Dear Marta,

An acid amplifier turns the spreading of your latent image from a square-root law in bake time into a linear one. Here is the argument as a problem for a thick crosslinking resist, with the solution below it.

\medskip
\noindent\textbf{Problem.} A resist film 10000~nm thick contains an immobile acid amplifier at number density $c_0=0.2~\mathrm{nm^{-3}}$. Exposure leaves acid at uniform density $h_0=0.02~\mathrm{nm^{-3}}$ in one long, isolated line 2000~nm wide, and none outside it. The acid density is uniform through the depth, and no acid leaves through the top or bottom of the film. During the bake, acid diffuses with constant coefficient $D$. It also converts amplifier at the rate $khc$ per unit volume, where $h$ and $c$ are the local densities of acid and amplifier. Each conversion releases one new acid and returns the catalysing one. No acid is lost.

The model parameters are assumed: $D=20~\mathrm{nm^2\,s^{-1}}$ and $k=0.25~\mathrm{nm^3\,s^{-1}}$. The model also assumes that the resist becomes insoluble where at least half of the amplifier has been converted. Let $x$ be the distance outward from the right edge of the exposed line, and let $X(t)$ be the largest $x$ at which half of the amplifier has been converted. This $X$ is the blur of that edge.

\begin{enumerate}
\item[(a)] At what speed does the edge advance in a long bake?
\item[(b)] What upper bound can be put on $X$ after a bake of 300~s?
\item[(c)] Which bake time guarantees $X\le B=400$~nm?
\end{enumerate}

\noindent\textbf{Solution.} The line is long and the film is uniform in depth, so the densities depend on $x$ and $t$ alone:
\begin{equation}
\frac{\partial h}{\partial t}=D\frac{\partial^2 h}{\partial x^2}+khc,
\qquad
\frac{\partial c}{\partial t}=-khc .
\label{eq:model}
\end{equation}

\emph{Reduction to one equation.} Because the amplifier does not move, its equation can be integrated at each point. Define the dimensionless acid exposure
\begin{equation}
\theta(x,t)=k\int_0^t h(x,t')\,dt',
\qquad\mbox{so that}\qquad c=c_0e^{-\theta}.
\label{eq:theta}
\end{equation}
Half conversion means $\theta=\ln 2$. Now integrate the acid equation over time. The reaction term contributes $c_0-c$, the amplifier used so far. Multiplication by $k$ gives
\begin{equation}
\frac{\partial\theta}{\partial t}=D\frac{\partial^2\theta}{\partial x^2}
+r\left(1-e^{-\theta}\right)+k\,h(x,0),
\qquad r=kc_0 .
\label{eq:scalar}
\end{equation}
The rate $r$ is the growth rate of a trace of acid in fresh amplifier:
\begin{equation}
r=(0.25~\mathrm{nm^3\,s^{-1}})(0.2~\mathrm{nm^{-3}})=0.0500~\mathrm{s^{-1}} .
\end{equation}

\emph{The edge can be no faster than this.} Amplifier is consumed and never made, so $c\le c_0$. The acid therefore stays below any solution of the linear equation $\partial_t w=D\,\partial_x^2w+rw$ that starts above it. For any $\lambda>0$, one such solution is
\begin{equation}
w=h_0e^{-\lambda(x-st)},\qquad s(\lambda)=D\lambda+\frac{r}{\lambda}.
\label{eq:bound}
\end{equation}
It starts above the image, since $e^{-\lambda x}\ge1$ inside the line ($x\le0$) and $h=0$ outside it. The slowest of these bounds follows from $ds/d\lambda=D-r/\lambda^2=0$:
\begin{equation}
\lambda_*=\sqrt{\frac{r}{D}},\qquad v=s(\lambda_*)=2\sqrt{Dr}=2\sqrt{Dkc_0}.
\label{eq:speed}
\end{equation}
Insert this bound into the integral for $\theta$ and use $\lambda_*v=2r$:
\begin{equation}
\theta(x,t)<\frac{kh_0}{\lambda_*v}\,e^{-\lambda_*(x-vt)}
=\frac{h_0}{2c_0}\,e^{-\lambda_*(x-vt)} .
\end{equation}
At $x=X$ the left side is $\ln2$, hence
\begin{equation}
X(t)<vt-\frac{1}{\lambda_*}\ln\frac{2c_0\ln2}{h_0}.
\label{eq:ceiling}
\end{equation}
Division by $t$ shows that the long-time value of $X/t$ cannot exceed $v$.

\emph{The edge can be no slower either.} Choose a number $\eta$ with $0<\eta<1/(2\ln2)$ and set
\begin{equation}
g(\theta)=r\left(1-e^{-\theta}\right)-\eta r\theta .
\end{equation}
This function is concave, with $g(0)=0$ and $g'(0)=r(1-\eta)>0$. At half conversion $g(\ln2)=r(\frac12-\eta\ln2)>0$, so its positive zero $\Theta$ lies above $\ln2$. Dropping the source and replacing the reaction term in (\ref{eq:scalar}) by $g$ lowers the right side. A solution $\psi$ of $\partial_t\psi=D\,\partial_x^2\psi+g(\psi)$ that starts below $\theta$ therefore stays below it.

After any short time $\theta$ is positive everywhere, so $\psi$ can start there as a small bump of finite width. The spreading theorem for Kolmogorov--Petrovsky--Piskunov equations applies to such a concave $g$. It says that $\psi$ tends to $\Theta$ throughout $|x|\le ut$ for every speed $u<2\sqrt{Dr(1-\eta)}$. Since $\Theta>\ln2$, the half-conversion edge eventually lies beyond $ut$. Letting $\eta\to0$ and combining with the upper bound gives
\begin{equation}
\lim_{t\to\infty}\frac{X(t)}{t}=2\sqrt{Dkc_0}.
\label{eq:result}
\end{equation}

The speed $v$ is also a minimum. Consider any front of fixed shape moving into fresh amplifier, with the acid density and its gradient vanishing far ahead. Its $\theta=\ln(c_0/c)$ obeys (\ref{eq:scalar}) without the source, so the same lower bound applies and its speed is at least $v$.

\medskip
\noindent\textbf{(a)} The long-bake speed is
\begin{equation}
v=2\sqrt{(20~\mathrm{nm^2\,s^{-1}})(0.0500~\mathrm{s^{-1}})}
=2~\mathrm{nm\,s^{-1}} .
\end{equation}

\noindent\textbf{(b)} The decay length of the bounding profile is
\begin{equation}
\frac1{\lambda_*}=\sqrt{\frac{20~\mathrm{nm^2\,s^{-1}}}{0.0500~\mathrm{s^{-1}}}}
=20~\mathrm{nm},
\end{equation}
and the logarithm in (\ref{eq:ceiling}) equals 2.63. Thus
\begin{equation}
X<(2~\mathrm{nm\,s^{-1}})(300~\mathrm{s})
-(20~\mathrm{nm})(2.63)
=547~\mathrm{nm}.
\end{equation}
This is a strict bound at finite time, whereas $vt$ gives the leading growth at long times.

\medskip
\noindent\textbf{(c)} The bound grows with $t$. Setting it equal to $B$ gives
\begin{equation}
t_B=\frac{B+\lambda_*^{-1}\ln(2c_0\ln2/h_0)}{v}
=\frac{400~\mathrm{nm}+52.6~\mathrm{nm}}{2~\mathrm{nm\,s^{-1}}}
=226~\mathrm{s}.
\end{equation}
Any bake up to $t_B$ keeps the edge within the budget. For the 300~s bake the bound exceeds $B$, so it gives no such guarantee.

Setting the bound equal to $B$ amounts to finding where the rising straight line in the figure meets the horizontal one, at $t_B=226$~s. The figure shows the bound on $X$ against bake time for $D=20~\mathrm{nm^2\,s^{-1}}$, $k=0.25~\mathrm{nm^3\,s^{-1}}$, $c_0=0.2~\mathrm{nm^{-3}}$ and $h_0=0.02~\mathrm{nm^{-3}}$, together with the root-mean-square displacement $\sqrt{2Dt}$ of acid without amplifier. The bound grows at a constant rate, while the diffusion length flattens as the bake goes on.

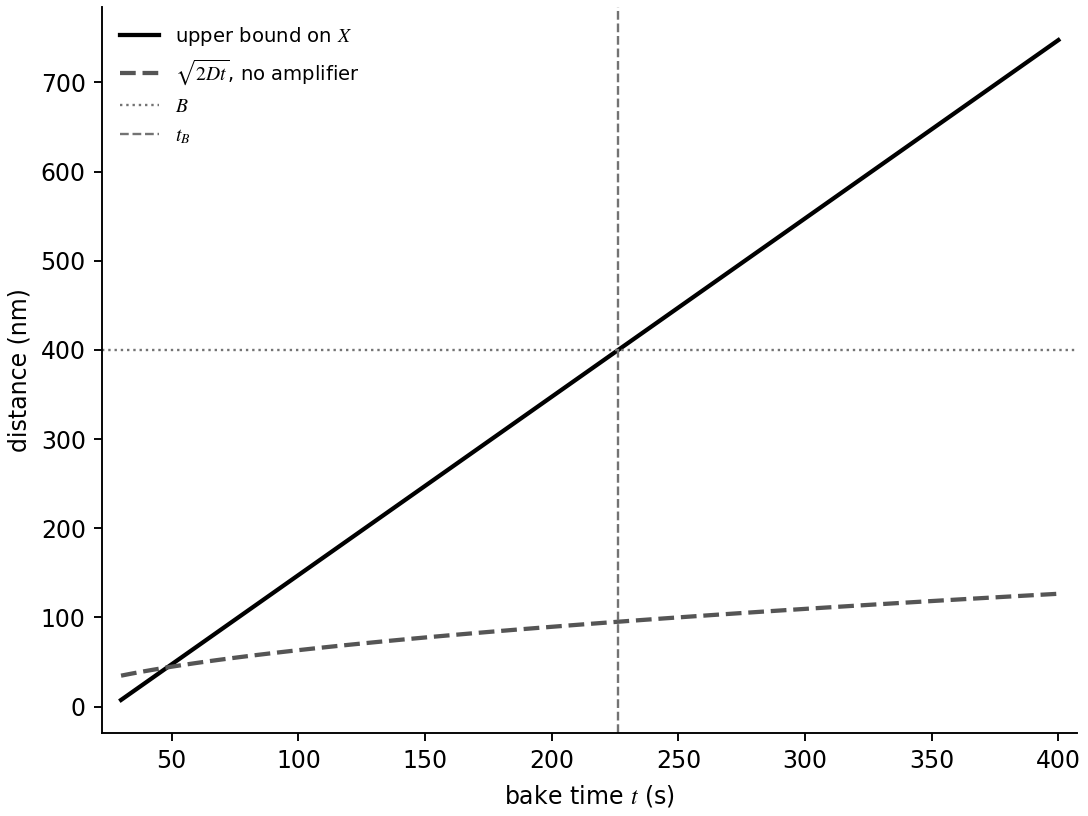

\medskip
Neither the film thickness nor the line width enters these answers. For comparison, acid without amplifier has the root-mean-square displacement $\sqrt{2Dt}$ along $x$, which is 110~nm after 300~s. Doubling the bake multiplies that length by $\sqrt2$, but it doubles the leading term $vt$ of the amplified blur. If you want to halve the front speed at fixed $D$ and $k$, (\ref{eq:speed}) requires a quarter of the loading, $c_0=0.0500~\mathrm{nm^{-3}}$.

\medskip
\noindent Yours,\\
Jonas